\section*{Standard error of a contact resistance from the transfer-length method}

\textbf{Student.} I have $N$ transistors with different contact spacings. I plot total resistance against spacing, fit a line and take half the intercept as the contact resistance. If each reading scatters by $s$, is the error not simply $s/(2\sqrt N)$?

\textbf{Lecturer.} That is the standard error of half the mean reading. The mean reading belongs to the mean spacing, whereas you want the line at zero spacing. The extrapolation adds a second term, and we can derive it from four premises.

\begin{enumerate}
\item Every resistance is multiplied by the channel width, so it has the unit $\Omega\,\mu$m. Device $i$ has two contacts in series with a channel of length $L_i$. Its reading is
\begin{equation}
y_i = 2R_c + R_{\rm sh}L_i + \varepsilon_i ,
\label{model}
\end{equation}
where $R_c$ belongs to one contact and $R_{\rm sh}$ is the sheet resistance of the channel.
\item The spacings $L_i>0$ are known exactly and are not all equal.
\item The deviations $\varepsilon_i$ are independent, with zero mean and the same standard deviation $s$:
\begin{equation}
\langle\varepsilon_i\rangle=0,\qquad
\langle\varepsilon_i\varepsilon_j\rangle=s^2\delta_{ij}.
\label{noise}
\end{equation}
\item The line is fitted by least squares with equal weight for each device.
\end{enumerate}

The brackets denote the average over many arrays with the same spacings. The standard error is the standard deviation of the estimate over those arrays.

\textbf{Student.} My contacts differ from device to device. How can you write a single $R_c$?

\textbf{Lecturer.} Let $R_c$ be the mean over contacts. What the two contacts of device $i$ add to or take from $2R_c$ is then part of $\varepsilon_i$.

\textbf{Student.} And if neighbouring devices share a contact?

\textbf{Lecturer.} Suppose the shared contact deviates by an amount of variance $s_c^2$, and everything else is independent. Both readings contain that same deviation, so $\langle\varepsilon_i\varepsilon_j\rangle=s_c^2$ for this pair. That contradicts Eq.~(\ref{noise}). We therefore give each device its own pair of contacts.

\subsection*{The fitted intercept}

\textbf{Lecturer.} For a trial line $a+bL$, the fit minimises
\begin{equation}
Q(a,b)=\sum_{i=1}^N (y_i-a-bL_i)^2 .
\label{Q}
\end{equation}
Let $\bar L$ and $\bar y$ be the means of the spacings and readings, and define
\begin{equation}
d_i=L_i-\bar L,\qquad S=\sum_i d_i^2,\qquad
T=\sum_i d_i(y_i-\bar y).
\label{defs}
\end{equation}
By the definition of the mean, $\sum_i d_i=0$ and $\sum_i(y_i-\bar y)=0$. Since the spacings are not all equal, $S>0$. Now split each residual:
\begin{equation}
y_i-a-bL_i=\big[(y_i-\bar y)-b\,d_i\big]+\big[\bar y-a-b\bar L\big].
\end{equation}
The second bracket is the same for all devices, and the first sums to zero. The cross term in the sum of squares therefore vanishes. Completing the square in $b$ gives
\begin{equation}
Q=N(\bar y-a-b\bar L)^2+S\Big(b-\frac{T}{S}\Big)^2+Q_{\min},
\label{square}
\end{equation}
\begin{equation}
Q_{\min}=\sum_i(y_i-\bar y)^2-\frac{T^2}{S}.
\label{qmin}
\end{equation}

\textbf{Student.} You haven't set any derivatives to zero. How do you know where the minimum is?

\textbf{Lecturer.} $Q_{\min}$ contains neither $a$ nor $b$, and the other two terms are squares with positive coefficients. The minimum is reached when both squares vanish:
\begin{equation}
\hat b=\frac{T}{S},\qquad \hat a=\bar y-\hat b\,\bar L .
\label{fit}
\end{equation}
These two conditions fix $\hat b$ and then $\hat a$, so the minimum is unique.

\subsection*{The variance}

\textbf{Student.} Then I add the variance of $\bar y$ to that of $\hat b\bar L$. But both come from the same readings. Why should they be uncorrelated?

\textbf{Lecturer.} We can avoid assuming it by writing the intercept as one weighted sum. Because $\sum_i d_i=0$, the term with $\bar y$ drops out of $T$, leaving $T=\sum_i d_i y_i$. Equation~(\ref{fit}) becomes
\begin{equation}
\hat a=\sum_i w_i y_i,\qquad
w_i=\frac1N-\frac{\bar L\,d_i}{S}.
\label{weights}
\end{equation}
Two sums of the weights are needed. The first is $\sum_i w_i=1$. For the second, $\sum_i d_iL_i=\sum_i d_i(d_i+\bar L)=S$, so
\begin{equation}
\sum_i w_iL_i=\bar L-\frac{\bar L}{S}\,S=0 .
\label{zero}
\end{equation}
Inserting Eq.~(\ref{model}) into Eq.~(\ref{weights}) then gives
\begin{equation}
\hat a=2R_c+\sum_i w_i\varepsilon_i .
\label{error}
\end{equation}
The sheet resistance has dropped out, and the mean of $\hat a$ is $2R_c$. By Eq.~(\ref{noise}), the variance is
\begin{equation}
\mathrm{Var}(\hat a)=\sum_{i,j}w_iw_j\langle\varepsilon_i\varepsilon_j\rangle
=s^2\sum_i w_i^2 .
\end{equation}
Expand the square of the weights:
\begin{equation}
\sum_i w_i^2=\frac1N-\frac{2\bar L}{NS}\sum_i d_i+\frac{\bar L^2}{S^2}\sum_i d_i^2
=\frac1N+\frac{\bar L^2}{S}.
\label{sumw}
\end{equation}
The middle term is the correlation you were worried about, and it vanishes because $\sum_i d_i=0$.

\textbf{Student.} There are two contacts, so do I divide the variance by two?

\textbf{Lecturer.} You divide the estimate by two: $\hat R_c=\hat a/2$. Its variance is divided by four and its standard deviation by two. Hence
\begin{equation}
\boxed{\;\sigma(\hat R_c)=\frac{s}{2}\sqrt{\frac1N+\frac{\bar L^2}{S}}\;}
\label{result}
\end{equation}

\textbf{Student.} Did that need a normal distribution?

\textbf{Lecturer.} No. The derivation used the means and covariances in Eq.~(\ref{noise}) and no other property of the distribution.

\subsection*{Objections to the design}

\textbf{Student.} In my longest device the channel adds the most resistance. Shouldn't I drop it when I want the contacts?

\textbf{Lecturer.} Look at its weight. If no weight were negative, Eq.~(\ref{zero}) with positive spacings would force every weight to be zero, contradicting $\sum_i w_i=1$. So at least one weight is negative. Since $w_i$ falls as $L_i$ grows, the longest device has a negative weight. A high reading there steepens the line and lowers the intercept.

\textbf{Student.} That shows it matters, not that it helps.

\textbf{Lecturer.} For that, use the Gauss--Markov theorem. When the deviations have zero mean, equal variance and no correlation, least squares has the smallest variance among all linear unbiased estimates. A fit without the longest device is another such estimate, provided the remaining spacings are not all equal. Dropping the device therefore cannot reduce the standard error.

\textbf{Student.} Then I'll shrink every spacing by the same factor, to bring the data closer to zero.

\textbf{Lecturer.} If $L_i\to\lambda L_i$, then $\bar L^2\to\lambda^2\bar L^2$ and $S\to\lambda^2S$. Their ratio is unchanged, so at fixed $s$ the standard error is too. Replication does help. With $k$ devices at each original spacing, $N\to kN$ and $S\to kS$ while $\bar L$ stays the same, so
\begin{equation}
\sigma_k(\hat R_c)=\frac{\sigma(\hat R_c)}{\sqrt{k}} .
\label{copies}
\end{equation}

\textbf{Student.} All this assumes that I know $s$. What if I have nothing but the readings?

\textbf{Lecturer.} For $N>2$ you can estimate it from the residuals. Evaluate Eq.~(\ref{square}) at the true values $a=2R_c$ and $b=R_{\rm sh}$. The left side is then $\sum_i\varepsilon_i^2$, and
\begin{equation}
Q_{\min}=\sum_i\varepsilon_i^2-N\bar\varepsilon^2-S(\hat b-R_{\rm sh})^2 ,
\end{equation}
where $\bar\varepsilon$ is the mean deviation. Its variance is $s^2/N$. From $\hat b=\sum_i d_iy_i/S$ we get $\hat b-R_{\rm sh}=\sum_i d_i\varepsilon_i/S$, whose variance is $s^2/S$. The three terms average to $Ns^2$, $s^2$ and $s^2$, so
\begin{equation}
\langle Q_{\min}\rangle=(N-2)s^2 .
\label{resid}
\end{equation}
Thus $Q_{\min}/(N-2)$ is an unbiased estimate of $s^2$. Put in place of $s^2$ in the square of Eq.~(\ref{result}), it gives an unbiased estimate of the variance of $\hat R_c$.

\subsection*{Numerical illustration}

\textbf{Student.} Let's try it for bismuth contacts on MoS$_2$.

\textbf{Lecturer.} Take a model array with one device at each of the spacings 50, 100, 200, 400, 700 and 1000 nm. Let the scatter be $s=60\ \Omega\,\mu$m, an assumed value. The results therefore describe this model array, not measured contacts. With $N=6$,
\begin{equation}
\bar L=408\ \mathrm{nm},\qquad
S=0.702\ \mu\mathrm{m}^2,\qquad
\frac{\bar L^2}{S}=0.237.
\end{equation}
The other term is $1/N=0.167$, so the extrapolation contributes more to the variance than the averaging term. Equation~(\ref{result}) gives
\begin{equation}
\sigma(\hat R_c)=\frac{60}{2}\sqrt{0.167+0.237}\ \Omega\,\mu\mathrm{m}
=19.1\ \Omega\,\mu\mathrm{m}.
\end{equation}

How much precision does the extrapolation to zero spacing cost? The plot shows half the standard error of the fitted line at spacing $L$, for the same six devices and $s=60\ \Omega\,\mu$m; measuring spacings from $L$ instead of zero simply replaces $\bar L$ by $\bar L-L$ in Eq.~(\ref{result}). The error is smallest at the mean spacing, where it equals $s/(2\sqrt N)$, and rises towards $L=0$, where it becomes the 19.1 $\Omega\,\mu$m of the contact resistance.

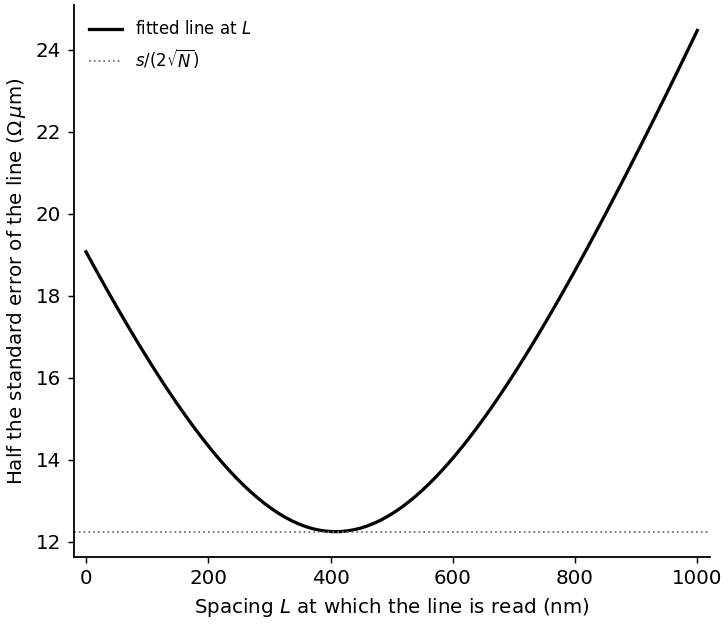

\textbf{Student.} My first guess, $s/(2\sqrt N)$, gives 12.2 $\Omega\,\mu$m. That was too small. What happens without the longest device?

\textbf{Lecturer.} The five remaining devices give 21.2 $\Omega\,\mu$m, which is worse than all six. In the full fit, the longest device has the weight $-0.177$.

\textbf{Student.} I need a standard error of at most 10 $\Omega\,\mu$m. How many devices must I make at each spacing?

\textbf{Lecturer.} By Eq.~(\ref{copies}), three per spacing give 11.0 $\Omega\,\mu$m and four give 9.54 $\Omega\,\mu$m. You need four at each spacing, or 24 devices in all.